# Critical radius of a through-hole in a solid film

A film of thickness $h$ lies on a flat substrate and is pierced by a round hole of radius $R$ that reaches down to the substrate. In the straight-wall model with isotropic surface energy, capillarity makes the hole expand if $R$ exceeds

$$R_c=\frac{h}{1-\cos\theta},\qquad 0<\theta<\pi ,$$

and makes it close if $R$ is smaller. Here $\theta$ is the equilibrium contact angle, measured through the film. This page derives the result twice: first from the total free energy of the film, then from the chemical potential of atoms on the hole wall.

## Model and conventions

The film is a solid that can change its shape by moving atoms along its surface. Its volume and temperature are fixed. The substrate is rigid and stays flat. Three free energies per unit area enter:

| Symbol | Meaning |
|---|---|
| $\gamma$ | free surface of the film, the same for every orientation |
| $\gamma_i$ | interface between film and substrate |
| $\gamma_s$ | bare surface of the substrate |

Young's equation defines the contact angle:

$$\gamma_s=\gamma_i+\gamma\cos\theta .$$

A small $\theta$ thus means a film that wets the substrate well, and $\theta>\pi/2$ means $\gamma_s<\gamma_i$.

"Straight wall" means that the side of the hole is a vertical cylinder of radius $R$ and height $h$, and that the top of the film is flat right up to the hole. The material taken out of the hole spreads evenly over a film that is very wide compared with the hole. Elastic strain energy is left out of the model.

## Route 1: total free energy

The plan is to write the free energy as a function of $R$ alone and to find where its slope changes sign.

### Step 1: conserve the volume

Take a cell of substrate area $A$ with one hole at its centre. The borders of the cell are mirror planes, so they carry no surface energy. Before the hole exists, the film has thickness $h$ and volume $hA$. With a hole of radius $R$, the film covers the area $A-\pi R^2$, so its thickness becomes

$$h'(R)=\frac{hA}{A-\pi R^2}.$$

### Step 2: add up the areas

The film has a top surface and a bottom interface, each of area $A-\pi R^2$. The bare substrate has area $\pi R^2$, and the wall has area $2\pi R h'$. Therefore

$$F(R)=(\gamma+\gamma_i)(A-\pi R^2)+\gamma_s\,\pi R^2+2\pi R\,h'(R)\,\gamma .$$

The unbroken film has $F(0)=(\gamma+\gamma_i)A$. Subtracting it gives the cost of the hole:

$$\Delta F(R)=-\pi R^2(\gamma+\gamma_i-\gamma_s)+2\pi R\,h'(R)\,\gamma .$$

Young's equation turns the first bracket into $\gamma+\gamma_i-\gamma_s=\gamma(1-\cos\theta)$. The three energies have now been reduced to $\gamma$ and $\theta$.

### Step 3: make the film wide

For $A\to\infty$ at fixed $R$, the thickness $h'$ tends to $h$. The slope of the wall term has to be checked too, because the slope decides the direction of motion. It is

$$\frac{d}{dR}\left[\frac{2\pi\gamma hAR}{A-\pi R^2}\right]
=2\pi\gamma h\,\frac{A(A+\pi R^2)}{(A-\pi R^2)^2}\;\longrightarrow\;2\pi\gamma h .$$

The energy and its slope in a wide film are therefore

$$\Delta F(R)=\pi\gamma\left[2hR-(1-\cos\theta)R^2\right],$$

$$\frac{d\Delta F}{dR}=2\pi\gamma\left[h-(1-\cos\theta)R\right].$$

The first term is the price of the wall, which grows as $R$. The second is the gain from uncovering the substrate, which grows as $R^2$.

### Step 4: read off the direction

The slope vanishes at

$$R_c=\frac{h}{1-\cos\theta}.$$

The second derivative is $-2\pi\gamma(1-\cos\theta)$, which is negative, so $R_c$ is a maximum of the energy. At fixed temperature and volume, a spontaneous change lowers the free energy. For $R<R_c$ the energy rises with $R$, and the hole closes. For $R>R_c$ the energy falls with $R$, and the hole expands. This is the stated result.

### The barrier and a second radius

Completing the square gives

$$\Delta F(R)=\Delta F_c-\pi\gamma(1-\cos\theta)(R-R_c)^2,\qquad
\Delta F_c=\frac{\pi\gamma h^2}{1-\cos\theta}=\pi\gamma hR_c .$$

$\Delta F_c$ is the barrier that a hole growing from zero radius has to pass. The energy returns to that of the unbroken film at $R=2R_c$. These two radii answer different questions:

- $R_c$ tells whether an existing hole expands or closes.
- $2R_c$ tells whether the film with the hole has a lower energy than the unbroken film.

A hole with $R_c<R<2R_c$ expands although its energy is still above that of the unbroken film. What counts for its motion is the slope of the energy.

## Route 2: curvature and chemical potential

The plan is to ask whether atoms on the hole wall have a higher or a lower chemical potential than atoms on the flat film. The substrate energies do not have to be added up. The contact angle enters as the slope of the film surface at its foot.

### Step 1: potential from curvature

For isotropic $\gamma$, the Gibbs–Thomson relation gives the chemical potential of a surface atom relative to the flat film:

$$\Delta\mu=\gamma\,\Omega\,\kappa .$$

$\Omega$ is the volume per atom, and $\kappa$ is the sum of the two principal curvatures. The sign convention is that $\kappa$ is positive where the solid is convex, as on a ball of film material. The flat film has $\kappa=0$ and hence $\Delta\mu=0$.

### Step 2: describe the surface

Let $r$ be the distance from the hole axis and $z$ the height above the substrate. Follow the film surface in a vertical section, starting at the contact line, going up the wall and then outward along the flat top. Let $s$ be the length along this path and $\psi$ the angle between the path and the outward radial direction. Then

$$dr=\cos\psi\,ds,\qquad dz=\sin\psi\,ds .$$

The angle has three known values:

- At the contact line $\psi=\theta$, since the film fills the angle between the substrate and the path.
- On the vertical wall $\psi=\pi/2$.
- On the flat top $\psi=0$.

The film lies to the right of the path, so a turn to the right, with $\psi$ decreasing, is convex. The curvature in the vertical section is thus $-d\psi/ds$. The normal that points out of the film has the radial component $-\sin\psi$, which gives the curvature around the axis as $-\sin\psi/r$. Together,

$$\kappa=-\frac{d\psi}{ds}-\frac{\sin\psi}{r}.$$

On the straight part of the wall this is $\kappa=-1/R$. The wall is concave there, and its atoms have a lower potential than those on the flat film. If this were all, every hole would close. The drive to expand comes from the upper edge. The lower edge adds to it for $\theta>\pi/2$ and reduces it for $\theta<\pi/2$, as Step 4 shows.

### Step 3: round the edges

Replace each edge by a circular arc of small radius $\rho$, and let $\rho\to0$ at the end. The upper arc turns the path from $\pi/2$ to $0$. The lower arc turns it from $\theta$ to $\pi/2$. The lower arc is convex for $\theta>\pi/2$ and concave for $\theta<\pi/2$. For $\theta=\pi/2$ it is absent.

The arcs have heights $\rho$ and $\rho|\cos\theta|$, so together they take up less than $2\rho$ of the film thickness. On both arcs, $r$ differs from $R$ by at most $\rho$.

### Step 4: move the wall

Shift the whole wall outward by $dR$. A slice between $z$ and $z+dz$ then loses the volume $2\pi r\,dR\,dz$, which contains $2\pi r\,dR\,dz/\Omega$ atoms. These atoms go to the flat film, where $\Delta\mu=0$. The contact line meets the substrate at its equilibrium angle, so its displacement adds no term of first order. The free energy changes by

$$dF=-\int\Delta\mu\,\frac{2\pi r\,dR}{\Omega}\,dz=-2\pi\gamma\,dR\int\kappa\,r\,dz .$$

The atomic volume has cancelled. What remains is one integral, and it has two parts.

**Curvature in the vertical section.** With $dz=\sin\psi\,ds$,

$$-\int r\,\frac{d\psi}{ds}\,dz=-\int r\sin\psi\,d\psi .$$

The integrand contributes on the arcs, where $\psi$ changes. There $r\to R$ as $\rho\to0$, so the integral tends to

$$-R\int_{\theta}^{0}\sin\psi\,d\psi=R(1-\cos\theta).$$

The radius $\rho$ has dropped out. A sharper edge has a larger curvature but a smaller height, and the product stays the same. The upper edge supplies the 1 and the lower edge supplies $-\cos\theta$.

**Curvature around the axis.** Here $r$ cancels:

$$-\int r\,\frac{\sin\psi}{r}\,dz=-\int\sin\psi\,dz .$$

On the straight part $\sin\psi=1$. The arcs take up a height below $2\rho$, and $\sin\psi$ lies between 0 and 1 on them. The integral therefore tends to $-h$.

The sum is

$$\int\kappa\,r\,dz\;\longrightarrow\;R(1-\cos\theta)-h .$$

### Step 5: read off the direction

Dividing the energy released, $-dF$, by the number of atoms moved, $2\pi Rh\,dR/\Omega$, gives the mean excess potential of the wall:

$$\langle\Delta\mu\rangle=\gamma\,\Omega\left[\frac{1-\cos\theta}{h}-\frac1R\right].$$

If it is positive, moving atoms from the wall to the flat film lowers the free energy, and the hole expands. If it is negative, the transfer runs the other way, and the hole closes. The sign changes at

$$\frac1R=\frac{1-\cos\theta}{h},\qquad\text{that is, at}\qquad R_c=\frac{h}{1-\cos\theta}.$$

For $R\to\infty$ the term $-1/R$ vanishes and $\langle\Delta\mu\rangle$ is positive for every $\theta$ between $0$ and $\pi$. In this model a long straight film edge therefore retreats at any thickness. A round hole can close because its wall is curved around the axis.

## What each route assumes

Both routes share these premises:

- The surface energy $\gamma$ does not depend on orientation.
- The wall is vertical, and its edges are small compared with $h$ and $R$.
- The film is flat outside the hole and very wide, so the removed material does not change its thickness.
- Volume and temperature are fixed, the substrate is rigid, and elastic energy is left out.
- The film changes in the direction that lowers its free energy.

They differ in what they add:

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | sum of all surface and interface energies | chemical potential of surface atoms |
| Physical law | Young's equation as a relation between energies | Gibbs–Thomson relation |
| Role of $\theta$ | replaces $\gamma_s-\gamma_i$ | sets the slope at the contact line |
| Role of the edges | their energy vanishes with their size | they supply the term $1-\cos\theta$ |
| Extra premise | one radius describes every shape on the way | the wall moves outward by the same $dR$ at all heights |
| Extra output | barrier $\Delta F_c$ and the radius $2R_c$ | driving force per atom |

Route 1 needs no curvature and no atomic volume. Route 2 needs no value of $\gamma_i$ or $\gamma_s$, but it does need local equilibrium at the contact line. The two meet in the slope of the energy: the change $dF$ of Route 2, divided by $dR$, equals $d\Delta F/dR$ of Route 1.

## Numbers for a model metal film on an oxide

Consider a model metal film on an oxide dielectric, with thickness 20 nm, annealed at 700 K. The contact angle of 110°, the surface energy of 1.2 J/m² and the atomic volume of 0.015 nm³ are assumed. The results below belong to this model.

The critical radius is 14.9 nm. The barrier is 7010 eV, or 1.16 × 10⁵ times $k_BT$. The Boltzmann factor of a hole of critical size is the exponential of minus that last number.

Now compare two holes that are already present in the film:

| Hole radius (nm) | $\langle\Delta\mu\rangle$ (meV) | $\Delta F$ (eV) | Direction |
|---|---|---|---|
| 10 | −3.70 | 6250 | closes |
| 25 | 3.04 | 3790 | expands |

The larger hole lies between $R_c$ and $2R_c$. Its $\Delta F$ is positive, and it expands all the same.

The two holes lie on opposite sides of the energy maximum at $R_c$: the smaller one lowers its energy by closing, the larger one by expanding. The curve shows $\Delta F(R)$ for the model film, with the thickness of 20 nm, the contact angle of 110° and the surface energy of 1.2 J/m² held fixed. Beyond the maximum it falls, but it drops below the energy of the unbroken film only at $2R_c$.

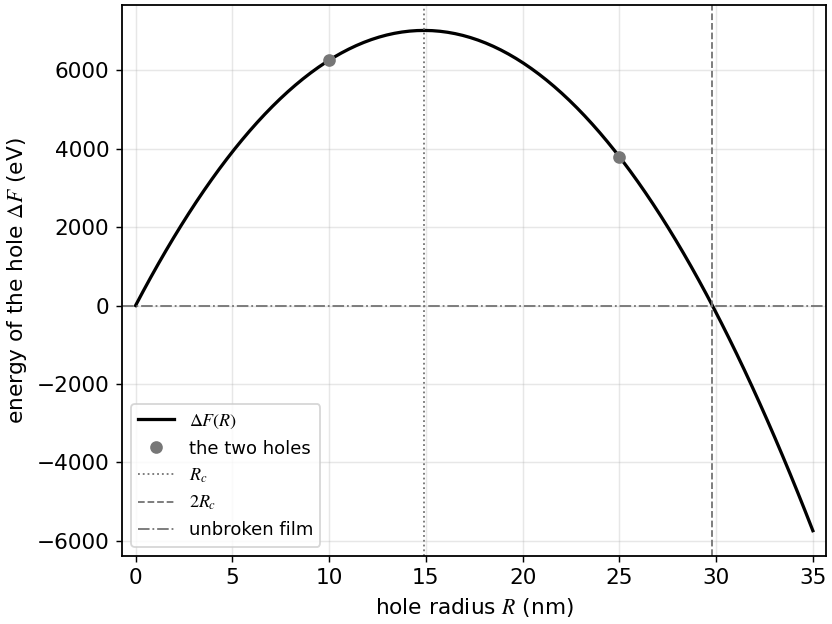

The criterion can also be solved for the thickness. A hole of given radius $R$ closes if $h>R(1-\cos\theta)$. For the larger hole this requires a film thicker than 33.6 nm.

The contact angle sets the ratio $R_c/h$:

| $\theta$ (degrees) | $R_c/h$ | $R_c$ for this thickness (nm) |
|---|---|---|
| 60 | 2 | 40 |
| 90 | 1 | 20 |
| 120 | 0.667 | 13.3 |
| 150 | 0.536 | 10.7 |

Since $1-\cos\theta$ grows from 0 to 2 as $\theta$ goes from $0$ to $\pi$, the critical radius falls steadily with $\theta$ and stays above $h/2$. For $\theta\to0$ it grows without bound.

An error in the contact angle carries over to $R_c$. Differentiating $\ln R_c$ gives, to first order,

$$\frac{\delta R_c}{R_c}=-\cot\!\left(\frac{\theta}{2}\right)\delta\theta ,$$

with $\delta\theta$ in radians. In the model film, an angle larger by 5° lowers $R_c$ by 0.91 nm to this order.